# The time-scaling sum rule for sensitivities, shown on one surface site

Multiplying every rate constant of a reaction network by the same factor runs the same history at a different speed. This fixes the sum of all logarithmic sensitivities at any time. The text derives the rule and then checks it on a small model of film deposition: one kind of surface site, one coverage and three steps.

## 1. Premises and statement

Let $c_i(t)$ be the concentrations or coverages of a network with rate constants $k_j>0$. The balances are

$$\frac{dc_i}{dt}=f_i(c,k)=\sum_j \nu_{ij}\,k_j\,g_j(c),\qquad c_i(0)=c_{i,0}.$$

Here $\nu_{ij}$ is the net number of units of species $i$ made by step $j$. The premises are:

- The functions $g_j$ are continuously differentiable and contain no rate constant.
- Temperature and gas pressures are held fixed, so $f$ does not depend explicitly on time.
- The initial values $c_{i,0}$ do not depend on the $k_j$.
- Forward and reverse steps have separate entries in the list of $k_j$. If the balances contain a flow term, its inverse residence time is also an entry.

The local sensitivity is the logarithmic derivative at fixed time and with the other constants fixed:

$$S_{ij}(t)=\frac{\partial\ln c_i}{\partial\ln k_j}=\frac{k_j}{c_i}\frac{\partial c_i}{\partial k_j},\qquad c_i>0.$$

The sum rule is

$$\boxed{\;\sum_j S_{ij}(t)=\frac{t}{c_i}\frac{dc_i}{dt}=\frac{d\ln c_i}{d\ln t}\;}$$

The right side is the slope of the concentration record on a log-log plot against time. It can be read from one run, without changing any rate constant.

## 2. Derivation

Each term of $f$ contains one rate constant to the first power, so $f(c,\alpha k)=\alpha f(c,k)$ for every $\alpha>0$.

Take the solution $c(t;k)$ and define $u(t)=c(\alpha t;k)$. The chain rule gives

$$\frac{du}{dt}=\alpha f(u,k)=f(u,\alpha k),\qquad u(0)=c_0.$$

This is the initial-value problem for the constants $\alpha k$. Its solution is unique because $f$ is continuously differentiable in $c$, so

$$c(t;\alpha k)=c(\alpha t;k).$$

Differentiating both sides with respect to $\alpha$ at $\alpha=1$ gives

$$\sum_j k_j\frac{\partial c_i}{\partial k_j}=t\,\frac{dc_i}{dt}.$$

Division by $c_i$ gives the sum rule.

A reaction rate $R(c,k)>0$ that is itself of degree one in the constants obeys $R(t;\alpha k)=\alpha R(\alpha t;k)$. The same differentiation gives

$$\sum_j\frac{\partial\ln R}{\partial\ln k_j}=1+\frac{t}{R}\frac{dR}{dt}.$$

### Steady state

At a steady state $c^*$ the balances read $f(c^*,k)=0$. Let the Jacobian $J=\partial f/\partial c$ be invertible there. If conservation laws make $J$ singular, the dependent species are eliminated first and $J$ is taken for the remaining ones. Differentiating $f(c^*(k),k)=0$ gives

$$\frac{\partial c^*}{\partial k_j}=-J^{-1}\frac{\partial f}{\partial k_j}.$$

Multiply by $k_j$ and sum. Since $\sum_j k_j\,\partial f/\partial k_j=f=0$, the sum vanishes. Therefore

$$\sum_j\frac{\partial\ln c_i^*}{\partial\ln k_j}=0,\qquad \sum_j\frac{\partial\ln R^*}{\partial\ln k_j}=1.$$

## 3. A small deposition model

A precursor A in the gas meets a growing film with a fixed number of equivalent sites. Each site is free or holds one A. The steps are:

1. Adsorption on a free site, with rate $k_1(1-\theta)$ per site.
2. Desorption, with rate $k_2\theta$ per site.
3. Surface reaction, with rate $R=k_3\theta$ per site. It leaves one unit of film and a free site, and the by-products leave at once.

The coverage $\theta$ is the fraction of occupied sites. The constant $k_1$ contains the fixed precursor pressure as a factor. The free-site fraction has been eliminated through site conservation, so one balance remains:

$$\frac{d\theta}{dt}=k_1(1-\theta)-k_2\theta-k_3\theta=k_1-\lambda\theta,\qquad \lambda=k_1+k_2+k_3.$$

For a surface that is bare at $t=0$ the solution is

$$\theta(t)=\frac{k_1}{\lambda}\left(1-e^{-x}\right),\qquad x=\lambda t.$$

### Sensitivities in closed form

The constants enter through the prefactor and through $x$. Since $\partial\ln\lambda/\partial\ln k_j=k_j/\lambda$, the bracket contributes

$$\frac{\partial\ln(1-e^{-x})}{\partial\ln k_j}=\frac{k_j}{\lambda}\,\varphi(x),\qquad \varphi(x)=\frac{x}{e^x-1}.$$

Adding the contribution of the prefactor gives

$$S_1=1-\frac{k_1}{\lambda}(1-\varphi),\qquad S_2=-\frac{k_2}{\lambda}(1-\varphi),\qquad S_3=-\frac{k_3}{\lambda}(1-\varphi).$$

The three fractions $k_j/\lambda$ add to 1, so

$$S_1+S_2+S_3=\varphi(x).$$

The general statement requires the same value, because

$$\frac{t}{\theta}\frac{d\theta}{dt}=\frac{t\,k_1e^{-x}}{(k_1/\lambda)(1-e^{-x})}=\frac{x}{e^x-1}.$$

The sum tends to 1 for $x\to0$ and to 0 for $x\to\infty$. In between it falls steadily, since

$$\frac{d\varphi}{dx}=-\frac{1}{(e^x-1)^2}\int_0^x y\,e^y\,dy<0.$$

Thus the sum measures how far the surface is from its steady state: it depends on the three constants and the time through $\lambda t$ alone.

## 4. Numbers

The model system has the assumed constants $k_1=$ 3 s⁻¹, $k_2=$ 0.5 s⁻¹ and $k_3=$ 1.5 s⁻¹. They give $\lambda=$ 5.00 s⁻¹ and a steady coverage $k_1/\lambda=$ 0.600.

The sum of the three sensitivities falls from near 1 toward 0, while $S_1$ levels off at a positive value and $S_2$ and $S_3$ at negative values that cancel it. The curves show the sensitivities of the coverage against time for an initially bare surface, with $k_1$, $k_2$ and $k_3$ held at these values.

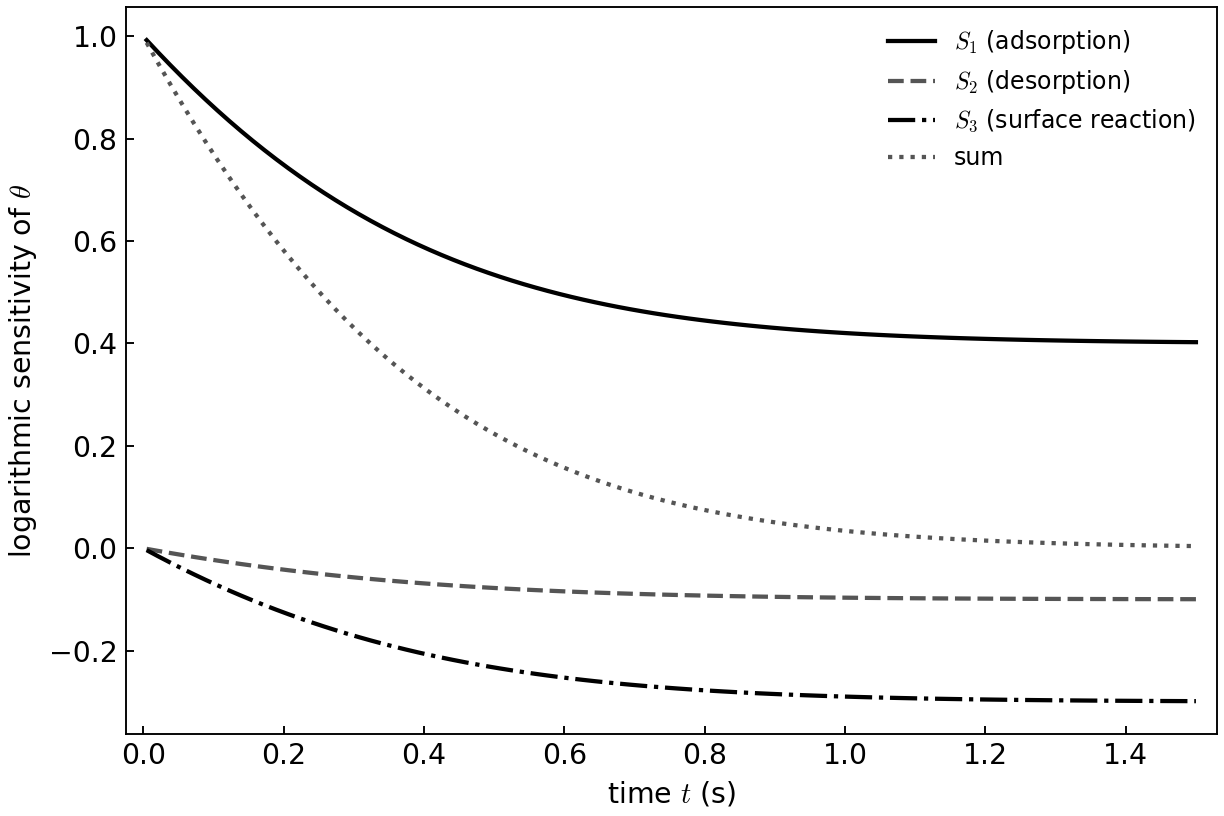

The last column of the table is computed from the balance, as $t(k_1-\lambda\theta)/\theta$. It does not use the sensitivities.

| Time | $\theta$ | $S_1$ | $S_2$ | $S_3$ | Sum | $(t/\theta)\,d\theta/dt$ |
|---|---|---|---|---|---|---|
| 0.1 s | 0.2361 | 0.8624 | -0.0229 | -0.0688 | 0.7707 | 0.7707 |
| 0.4 s | 0.5188 | 0.5878 | -0.0687 | -0.2061 | 0.3130 | 0.3130 |
| steady | 0.6000 | 0.4000 | -0.1000 | -0.3000 | 0 | 0 |

### A finite change

Multiply all three constants by 1.1. The coverage at 0.4 s rises from 0.5188 to 0.5335. The original constants reach this second value at 0.440 s, as the scaling relation requires.

The finite-difference slope $\Delta\ln\theta/\Delta\ln\alpha$ is 0.2935. It lies between the local sums at the two ends, 0.2741 and 0.3130. 

## 5. The steady state through the Jacobian

The Jacobian of the model is the single number $J=-\lambda$. The derivatives of the balance are

$$\frac{\partial f}{\partial k_1}=1-\theta,\qquad \frac{\partial f}{\partial k_2}=\frac{\partial f}{\partial k_3}=-\theta.$$

Inserting them in $-J^{-1}\partial f/\partial k_j$, multiplying by $k_j/\theta$ and setting $\theta=k_1/\lambda$ gives

$$S_1^*=1-\frac{k_1}{\lambda},\qquad S_2^*=-\frac{k_2}{\lambda},\qquad S_3^*=-\frac{k_3}{\lambda}.$$

These are the limits of the transient formulas for $\varphi\to0$, and they add to 0.

The growth rate $R=k_3\theta$ has an additional factor $k_3$, which adds 1 to the third sensitivity. Its steady sensitivities are 0.400, −0.100 and 0.700, with sum 1. Two of them fix the third.

The first has a direct reading. Since $k_1$ is proportional to the precursor pressure, $1-k_1/\lambda$ is the reaction order of the steady growth rate in that pressure. It equals the fraction of free sites.

### Temperature dependence

Let each constant follow $k_j=A_je^{-E_j/k_BT}$ with $A_j$ independent of temperature, at fixed pressure. The apparent activation energy of the steady rate is then

$$E_{\rm app}=-\frac{d\ln R^*}{d(1/k_BT)}=\left(1-\frac{k_1}{\lambda}\right)E_1-\frac{k_2}{\lambda}E_2+\left(1-\frac{k_3}{\lambda}\right)E_3.$$

The weights are the rate sensitivities and add to 1, so raising all three barriers by the same amount raises $E_{\rm app}$ by that amount at given values of the $k_j$. For assumed barriers of 0.1 eV, 1.1 eV and 0.8 eV, and the constants above taken at the temperature of interest, $E_{\rm app}=$ 0.490 eV.

The weight of $E_2$ is negative. With $E_1=E_3=E$ the formula becomes $E_{\rm app}=E-(k_2/\lambda)(E_2-E)$, which lies below every barrier when $E_2>E$.

## 6. Film thickness

Let $n(t)$ be the number of film units deposited per site. The thickness is taken as proportional to $n$ with a fixed factor, which drops out of logarithmic derivatives. The added balance is $dn/dt=k_3\theta$ with $n(0)=0$. It is of degree one in the constants, so the sum rule covers $n$ too.

Integration gives

$$n(t)=\frac{k_1k_3}{\lambda^2}\left(x-1+e^{-x}\right).$$

With the abbreviation

$$\psi(x)=\frac{x(1-e^{-x})}{x-1+e^{-x}}$$

the sensitivities of the thickness are

$$H_1=1-\frac{k_1}{\lambda}(2-\psi),\quad H_2=-\frac{k_2}{\lambda}(2-\psi),\quad H_3=1-\frac{k_3}{\lambda}(2-\psi).$$

Their sum is $2-(2-\psi)=\psi$, which equals $(t/n)\,dn/dt$. It tends to 2 at short times, where $n$ grows as $t^2$, and to 1 at long times, where $n$ grows in proportion to $t$.

At 2 s the model has deposited 1.62 units per site. The sensitivities are 0.467, -0.089 and 0.733, with sum 1.111. To first order, raising all three constants by 1 percent thickens the film by 1.111 percent.

The steady-state formula does not apply to $n$. No balance depends on $n$, so the Jacobian of the pair $(\theta,n)$ has a column of zeros and no inverse.

## 7. Two changes that alter the bookkeeping

### A pulse of fixed length

Let the precursor flow for a time $\tau$ and then be purged, so that adsorption stops at $t=\tau$. The model gives, for $t>\tau$,

$$\theta(t)=\frac{k_1}{\lambda}\left(1-e^{-\lambda\tau}\right)e^{-(k_2+k_3)(t-\tau)}.$$

The balance now contains a switch that depends on $t/\tau$. Scaling the constants by $\alpha$ reproduces the old history if $\tau$ is also divided by $\alpha$:

$$\theta(t;\alpha k,\tau/\alpha)=\theta(\alpha t;k,\tau).$$

Differentiation at $\alpha=1$ gives

$$\sum_jS_j=\frac{\partial\ln\theta}{\partial\ln t}+\frac{\partial\ln\theta}{\partial\ln\tau}=\varphi(\lambda\tau)-(k_2+k_3)(t-\tau).$$

For $\tau=$ 0.4 s and $t=$ 0.6 s the sum is -0.087. The time slope alone would give -1.200. The difference is the sensitivity to the pulse length, which the recipe holds fixed while the constants change.

### An equilibrium constant as parameter

Replace $k_2$ by $k_1/K$ with $K=k_1/k_2$, and use $k_1$, $K$ and $k_3$ as parameters. Changing $k_1$ at fixed $K$ changes $k_2$ by the same factor, so its sensitivity is $S_1+S_2$. The sensitivity to $k_3$ remains $S_3$, and that to $K$ is $-S_2$.

The sum over $k_1$ and $k_3$ is again $\varphi$. The constant $K$ has no unit of time and stays out of the sum, because scaling both rate constants leaves it unchanged.

## 8. Exercises

**Exercise 1.** A molecule splits on two free sites with rate $k_1(1-\theta)^2$ and recombines with rate $k_2\theta^2$. Find the steady sensitivities of $\theta$ and of the adsorption rate.

*Solution.* Equal rates give $\theta=\sqrt{k_1}/(\sqrt{k_1}+\sqrt{k_2})$. Differentiation gives $(1-\theta)/2$ for $k_1$ and $-(1-\theta)/2$ for $k_2$, with sum 0. The adsorption rate has the sensitivities $1-\theta$ and $\theta$, with sum 1. For $k_1/k_2=$ 4 the coverage is 0.667 and its two sensitivities are 0.167 and −0.167. The rule holds here although the balance is nonlinear.

**Exercise 2.** A coverage $\theta_0$, prepared independently of $k$, decays by $d\theta/dt=-k\theta^2$. Check the transient rule.

*Solution.* The solution is $\theta=\theta_0/(1+k\theta_0t)$. It contains $k$ and $t$ through the product $kt$ alone, so

$$\frac{\partial\ln\theta}{\partial\ln k}=\frac{\partial\ln\theta}{\partial\ln t}=-\frac{k\theta_0t}{1+k\theta_0t}.$$

With a single rate constant, the sum rule gives the sensitivity itself.